# How rigid is a tungsten tip on sapphire?

**Student:** The DMT pull-off force $2\pi RW$ contains no elastic modulus, yet a tungsten tip and a sapphire wafer both deform. Where did their stiffness go?

**Lecturer:** Into one line of the derivation. Let $x$ be the local gap, measured from the equilibrium spacing of two flat surfaces, and $p(x)$ the force per area between them, with attraction positive. Assume $p<0$ for $x<0$ and $p>0$ for $x>0$, with work of adhesion $W=\int_0^\infty p\,dx$ and a range much shorter than the tip radius $R$. The Derjaguin approximation sums this traction over the parabolic gap

$$x_0(r)=D+\frac{r^2}{2R},$$

where $r$ is the distance from the axis and $D$ sets the tip's position. Since $2\pi r\,dr=2\pi R\,dx_0$, the force is

$$F_0(D)=2\pi R\int_D^\infty p(x)\,dx .$$

The pull-off force is the maximum over $D$. It lies at $D=0$, where $p$ changes sign, and equals $2\pi RW$. Rigidity entered when we took the gap to be $x_0$ whatever the traction.

**Student:** Then drop it.

**Lecturer:** Keep the Derjaguin approximation, and treat both bodies as isotropic, linear elastic half-spaces free of shear traction. Tension draws the surfaces together by a distance $u$, so the gap is $x=x_0-u$. Boussinesq's solution gives

$$u(\mathbf r)=\frac{1}{\pi E^*}\int\frac{p(x(\mathbf r'))}{|\mathbf r-\mathbf r'|}\,d^2r',\qquad \frac1{E^*}=\frac1{M_1}+\frac1{M_2}.$$

Each solid's plane-strain modulus is $M=4G(3K+G)/(3K+4G)$, with bulk modulus $K$ and shear modulus $G$.

**Student:** But now $u$ stands on both sides.

**Lecturer:** So expand in $1/E^*$, assuming $u$ small compared with the range of the force. To first order, $u$ is the displacement $u_1$ produced by the rigid traction $p(x_0)$. The force changes by

$$F_1(D)=-\int p'(x_0)\,u_1\,d^2r=-\frac{dU}{dD},\qquad U=\frac12\int p(x_0)\,u_1\,d^2r .$$

The second equality holds because the kernel is symmetric: the elastic energy $U$ contains $p$ twice, and differentiating either factor gives the same term.

**Student:** The maximum moves as well. Why may you stay at $D=0$?

**Lecturer:** For $p'(0)>0$ it moves by an amount of order $1/E^*$. But $F_0$ is stationary there, so the shift affects the force at second order. The first correction is $F_1(0)$.

To evaluate it, assume a Morse law of range $\lambda$, whose integral is $W$:

$$p(x)=\frac{2W}{\lambda}\left(e^{-x/\lambda}-e^{-2x/\lambda}\right).$$

With $a^2=2R\lambda$ and $y=e^{-D/\lambda}$, the rigid traction is a difference of Gaussians,

$$p(x_0)=\frac{2W}{\lambda}\left(y\,e^{-r^2/a^2}-y^2e^{-2r^2/a^2}\right).$$

**Student:** That still leaves a fourfold integral.

**Lecturer:** Integrate first at fixed $\mathbf s=\mathbf r-\mathbf r'$. Two Gaussians convolve into a Gaussian, and the area element $2\pi s\,ds$ cancels the kernel's $1/s$:

$$\iint\frac{e^{-(mr^2+nr'^2)/a^2}}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'=\frac{2\pi^2a^2}{m+n}\int_0^\infty e^{-mns^2/[(m+n)a^2]}\,ds=\frac{\pi^{5/2}a^3}{\sqrt{mn(m+n)}}.$$

Collecting the terms with $m,n=1,2$ gives

$$U=\frac{2\pi^{3/2}W^2a^3}{E^*\lambda^2}\left(\frac{y^2}{\sqrt2}-\frac{2y^3}{\sqrt6}+\frac{y^4}{4}\right).$$

Now apply $-d/dD=(y/\lambda)\,d/dy$ and set $y=1$. To first order, the pull-off force is

$$\boxed{F_{\rm off}=2\pi RW\left[1-\sqrt{8\pi}\left(\sqrt6-\sqrt2-1\right)\epsilon\right],\qquad \epsilon=\frac{W\sqrt R}{E^*\lambda^{3/2}}.}$$

The coefficient of $\epsilon$ is −0.177. In terms of the Tabor parameter, defined here with the length $\lambda$ as $\mu=(RW^2/E^{*2}\lambda^3)^{1/3}$, we have $\epsilon=\mu^{3/2}$.

**Student:** How much is that for my tip, with $R$ = 30 nm?

**Lecturer:** Model each crystal as isotropic, with its Voigt-averaged moduli. For cubic tungsten,

$$K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

and for trigonal sapphire,

$$K=\frac{2C_{11}+2C_{12}+4C_{13}+C_{33}}{9},\qquad G=\frac{7C_{11}-5C_{12}-4C_{13}+2C_{33}+12C_{44}}{30}.$$

Take compiled elastic constants: Blaschke's for tungsten, and for sapphire $C_{11}$ from Liu (2023) and the rest from Oses (2018). All entries are in GPa.

| Solid | $C_{11}$ | $C_{12}$ | $C_{13}$ | $C_{33}$ | $C_{44}$ | Computed $M$ |
|---|---|---|---|---|---|---|
| Tungsten | 522.39 | 204.37 | $=C_{12}$ | $=C_{11}$ | 160.58 | 444 |
| Sapphire | 497.4 | 162.8 | 116 | 500.9 | 146.8 | 431 |

Hence $E^*$ = 219 GPa. For the interface, assume the model parameters $W$ = 0.5 J/m² and $\lambda$ = 0.2 nm. Then $a$ = 3.46 nm, $\mu$ = 0.269 and $\epsilon$ = 0.140.

The model's rigid pull-off force is 94.2 nN. The first correction lowers it by 2.3 nN, or 2.5 percent, to 91.9 nN.

**Student:** Do the surfaces hardly move, then? And if they are drawn together, why does the force fall?

**Lecturer:** At $D=0$ the displacement on the axis is

$$u_1(0)=\frac{2}{E^*}\int_0^\infty p(x_0)\,dr=\sqrt{8\pi}\left(1-\frac1{\sqrt2}\right)\epsilon\lambda .$$

That is 0.041 nm, or 21 percent of the range, much more than the fractional change in force. But a uniform displacement merely shifts $D$ and leaves the maximum force unchanged. Accordingly, the weight $p'$ in $F_1(0)$ integrates to zero:

$$\int p'(x_0)\,d^2r=-2\pi R\,p(0)=0 .$$

Inside $r=a\sqrt{\ln2}$, $p'$ is positive and closing the gap reduces the traction. Outside, closing the gap increases it. The two contributions partly cancel, and the negative result says that the displacement, averaged with weight $|p'|$, is larger inside.

**Student:** So knowing $R$ and $W$ is no longer enough.

**Lecturer:** Right. The fractional correction scales as $W\sqrt R/(E^*\lambda^{3/2})$, so the range of the force now matters. Double $\lambda$ at fixed $W$: the rigid result stays at 94.2 nN, while the first-order reduction shrinks from 2.5 to 0.87 percent.

The range $\lambda$ varies along the horizontal axis of this plot of the pull-off force, with $R$ = 30 nm, $W$ = 0.5 J/m² and $E^*$ = 219 GPa held fixed. The rigid result is flat, while the first-order result lies below it by an amount proportional to $\lambda^{-3/2}$. The ratio $u_1(0)/\lambda$ scales in the same way, so the expansion is least reliable at the shortest ranges.

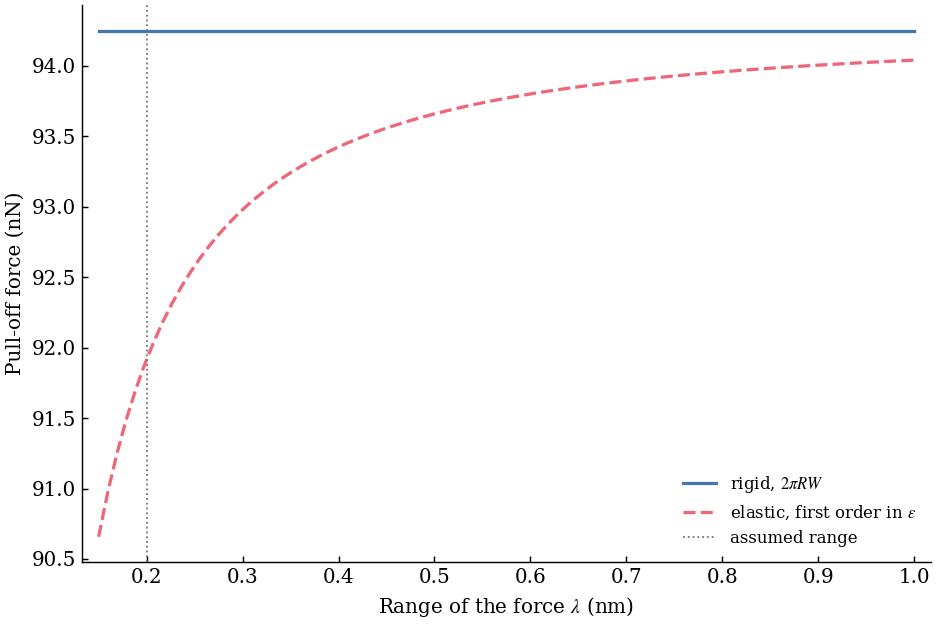

